CONVEX FIELDS AND METASTABLE EXTENSIONS IN THE Si–N–O DIAGRAM

Student: A predominance diagram has log pressures on its axes and one stable condensed phase in each field. Why must every field be convex? And why must a boundary prolonged past a triple point enter the field of the third phase?

Lecturer: Both follow from one function. Fix the temperature, and let N₂ and O₂ be ideal gases whose partial pressures are set independently. The competing phases are pure and condensed, have fixed compositions, all contain Si, and have Gibbs energies independent of pressure. Define

x = log₁₀[p(N₂)/p°], y = log₁₀[p(O₂)/p°], p° = 1 bar.

Write phase j per Si atom as SiNₐOᵦ, with a nitrogen and b oxygen atoms. It forms by

Si + (a/2) N₂ + (b/2) O₂ → SiNₐOᵦ.

Let G_j be the standard Gibbs energy of this reaction per mole of Si, divided by RT ln 10. At the actual pressures the reaction Gibbs energy, in the same unit, is

ω_j = G_j − (a/2) x − (b/2) y.

For silicon itself ω = 0. Subtract the formation reaction of phase i from that of phase j: the free Si cancels, and the conversion i → j has the Gibbs energy ω_j − ω_i. It is spontaneous when this is negative. So the stable phase has the lowest ω, and each ω is linear in x and y apart from a constant.

Student: Why per Si atom? I would compare formula units.

Lecturer: Because the conversion must conserve silicon. From nitride to oxynitride the balanced reaction is

2 Si₃N₄ + (3/2) O₂ → 3 Si₂N₂O + N₂.

With N for Si₃N₄ and X for Si₂N₂O, its Gibbs energy divided by RT ln 10 is 6(G_X − G_N) + x − (3/2) y. Setting it to zero gives a line of slope dy/dx = 2/3. Equating the energies of single formula units, 3ω_N = 2ω_X, gives slope 2. That compares three Si atoms with two, so it is not the equilibrium condition of the balanced reaction above.

Student: Fine, per Si atom. Now convexity.

Lecturer: Count boundaries as part of a field. Phase i is stable where ω_j − ω_i ≥ 0 for every j. Take two points A and B in its field, and a point M = (1 − t)A + tB between them, with 0 ≤ t ≤ 1. Each difference is linear plus a constant, so

(ω_j − ω_i) at M = (1 − t)(ω_j − ω_i) at A + t(ω_j − ω_i) at B ≥ 0.

Hence M belongs to the field too, and the field is convex.

Student: That is general. Show me the smallest case with a triple point.

Lecturer: A triple point needs three phases, so take Si, Si₃N₄ and Si₂N₂O at 1700 K. Per Si atom the compounds are SiN₄⸝₃ and SiNO₁⸝₂, meaning 4/3 N in the first, and 1 N with 1/2 O in the second. Therefore

ω_Si = 0
ω_N = G_N − (2/3) x
ω_X = G_X − (1/2) x − (1/4) y.

I assume standard formation energies of −60 kJ per mole of Si for the nitride and −210 kJ per mole of Si for the oxynitride. They are model parameters, so the pressures below belong to the model. With RT ln 10 = 32.5 kJ/mol they become G_N = −1.84 and G_X = −6.45.

All three ω vanish at the triple point T₁:

x₁ = (3/2) G_N = −2.77
y₁ = 4G_X − 3G_N = −20.3.

Now measure from there, with u = x − x₁ and v = y − y₁. The constants drop out:

ω_Si = 0, ω_N = −(2/3) u, ω_X = −(1/2) u − (1/4) v.

The fields are three wedges:

Si: u ≤ 0 and v ≤ −2u
Si₃N₄: u ≥ 0 and v ≤ (2/3) u
Si₂N₂O: v ≥ −2u and v ≥ (2/3) u.

Each is the intersection of two half-planes, hence convex, as the general proof requires.

Student: And the prolonged boundaries?

Lecturer: Take them in turn, with s > 0 measuring the distance past T₁.

1. Si/Si₃N₄ is the line u = 0, stable for v ≤ 0. Beyond T₁ put v = s. Silicon and nitride still tie at zero, but ω_X = −s/4. The line has entered the Si₂N₂O field.

2. Si/Si₂N₂O is the line v = −2u, stable for u ≤ 0. Beyond T₁ put u = s. The pair ties at zero, but ω_N = −2s/3. The line has entered the Si₃N₄ field.

3. Si₃N₄/Si₂N₂O is the line v = (2/3) u, stable for u ≥ 0. Beyond T₁ put u = −s. The pair ties at +2s/3, while silicon stays at zero. The line has entered the Si field.

In the first case, one decade of oxygen pressure past T₁ puts the oxynitride 8.14 kJ per mole of Si below the tied pair. The prolonged line is thus a metastable equilibrium: its two phases balance each other, and both can lower the Gibbs energy by becoming the third.

Student: You picked convenient slopes. Could another system break the rule?

Lecturer: Let phases i, j and k meet at a triple point, with every other phase strictly higher there. Suppose their composition points (a, b) do not lie on one straight line. Follow the line ω_i = ω_j, with signed distance s from the triple point. Along it

ω_k − ω_i = Cs,

since the difference is linear and vanishes at s = 0. If C were zero, the line would be perpendicular to both composition differences, i to j and i to k. The three composition points would then be collinear, which we excluded. So C ≠ 0 and the difference changes sign. On the stable side k lies above the tied pair, so on the other side it lies below. Near enough to the triple point the remaining phases are still higher, by continuity. The line has therefore entered the field of k.

Student: "Near enough" sounds like an escape clause. Does a fourth phase spoil it?

Lecturer: Add SiO₂, labelled O, with ω_O = G_O − y and an assumed formation energy of −610 kJ per mole of Si, so G_O = −18.7. At T₁ it has ω_O = 1.54, which is positive, so T₁ survives. A second triple point T₂ appears, where Si, Si₂N₂O and SiO₂ meet:

x₂ = 2G_X − G_O/2 = −3.53
y₂ = G_O = −18.7.

The nitride has ω_N = 0.512 there, again positive. In partial pressures:

T₁: p(N₂) = 0.00172 bar, p(O₂) = 5.26 × 10⁻²¹ bar
T₂: p(N₂) = 2.93 × 10⁻⁴ bar, p(O₂) = 1.81 × 10⁻¹⁹ bar.

Now follow the prolonged Si/Si₃N₄ line upward from T₁ at fixed x₁. It enters the Si₂N₂O field at y₁ = −20.3, but leaves it for the SiO₂ field at

y = (4/3)(G_O − G_X) + (2/3) x₁ = −18.2.

So the rule says which field the line enters. It does not say that the line stays there.

Student: Does T₂ obey the rule as well?

Lecturer: Measure u and v from T₂ now. Then ω_X = −(1/2) u − (1/4) v and ω_O = −v. Past T₂, again with s > 0:

Si/SiO₂ at u = s, v = 0: ω_X = −s/2, so it enters Si₂N₂O.
Si/Si₂N₂O at u = −s, v = 2s: ω_O = −2s, so it enters SiO₂.
Si₂N₂O/SiO₂ at u = −s, v = −2s/3: the pair ties at +2s/3, so it enters Si.

At s = 1 the named third phase is the lowest of all four in each case, and the same holds for the three lines at T₁. Convexity then covers every smaller s, because the triple point and the endpoint both lie in the same field.

Student: I expected a third triple point, where nitride, oxynitride and oxide meet.

Lecturer: Their compositions forbid it here. Two Si₂N₂O contain the same atoms as one Si₃N₄ plus one SiO₂. Per Si atom this gives, at every pressure,

ω_X − (3/4) ω_N − (1/4) ω_O = D, with D = G_X − (3/4) G_N − (1/4) G_O.

The pressures have cancelled. If the three ω were equal, the left side would be zero, but D = −0.384, or −12.5 kJ per mole of Si. So the three never meet. Their composition points are collinear, which is the case excluded from the proof. The lines Si₃N₄/Si₂N₂O and Si₂N₂O/SiO₂ both have slope 2/3 and run parallel. The oxynitride strip between them has the height

Δy = −(16/3) D = 2.05

in decades of oxygen pressure at fixed nitrogen pressure.

To the right of T₁ the two curves run parallel, with the oxynitride strip between them; they are the top of the silicon and nitride fields and the bottom of the SiO₂ field, drawn at 1700 K with the assumed formation energies. To the left of T₂ they coincide, because silicon there borders directly on SiO₂. The vertical line is the Si/Si₃N₄ equilibrium: dots mark its stable part, which ends at T₁, and above that point the prolonged line crosses the oxynitride strip and enters the SiO₂ field.

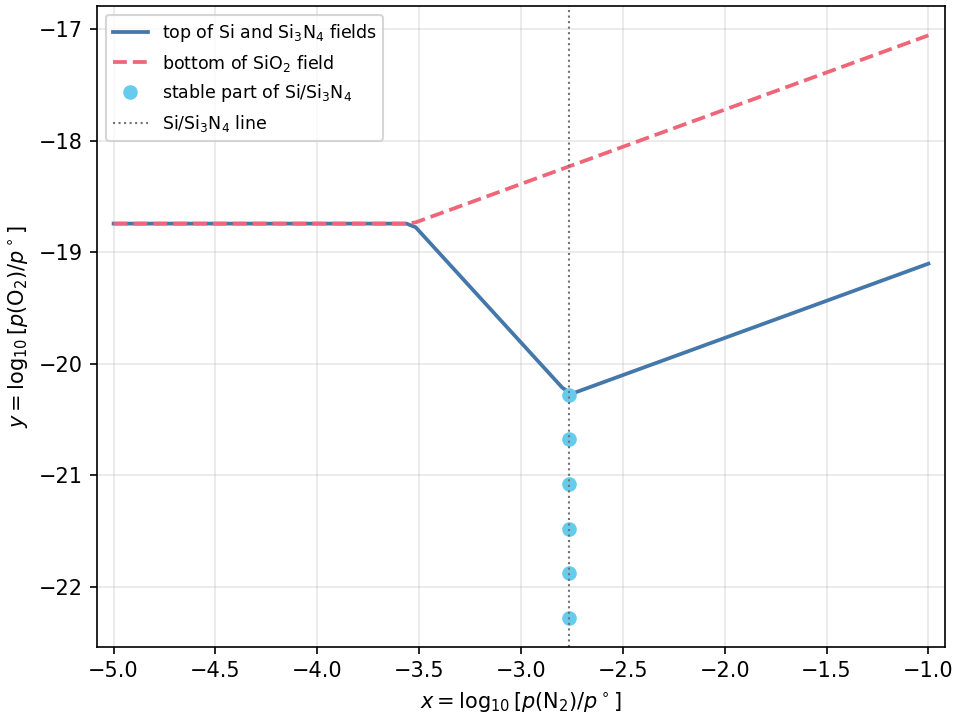

Student: What if the oxynitride were less stable, with D positive?

Lecturer: Then ω_X would exceed the weighted mean (3/4) ω_N + (1/4) ω_O everywhere. A weighted mean is no smaller than its smaller member, so nitride or oxide would lie below the oxynitride at every point. Its field would vanish.

Student: Last objection. If convexity is a property of the phases, I should find it with plain pressures on the axes.

Lecturer: You don't, because ω is linear in the logarithms. T₁ and T₂ both lie on the edge of the silicon field. Take the midpoint of their plain pressures, p(N₂) = 0.00100 bar and p(O₂) = 9.31 × 10⁻²⁰ bar. The logarithm of the mean of two unequal positive numbers exceeds the mean of their logarithms. Both x and y are therefore larger than at the midpoint on log axes, where ω_X = 0. So ω_X is negative, here −6.37 kJ per mole of Si, and silicon is not stable. With plain pressure axes its field is not convex.

Student: Then let me compare the model with the general statement. With log pressures and energies per Si atom, all four fields are convex because each is an intersection of half-planes. At T₁ and T₂ the compositions are not collinear, and all six prolonged boundaries enter the third field. Nitride, oxynitride and oxide are collinear, so they give parallel boundaries and no triple point.

Lecturer: Yes. The assumed energies fix where the lines lie and whether the oxynitride has a field. The compositions fix the slopes. Convexity needs neither set of numbers, since it follows from the form of ω.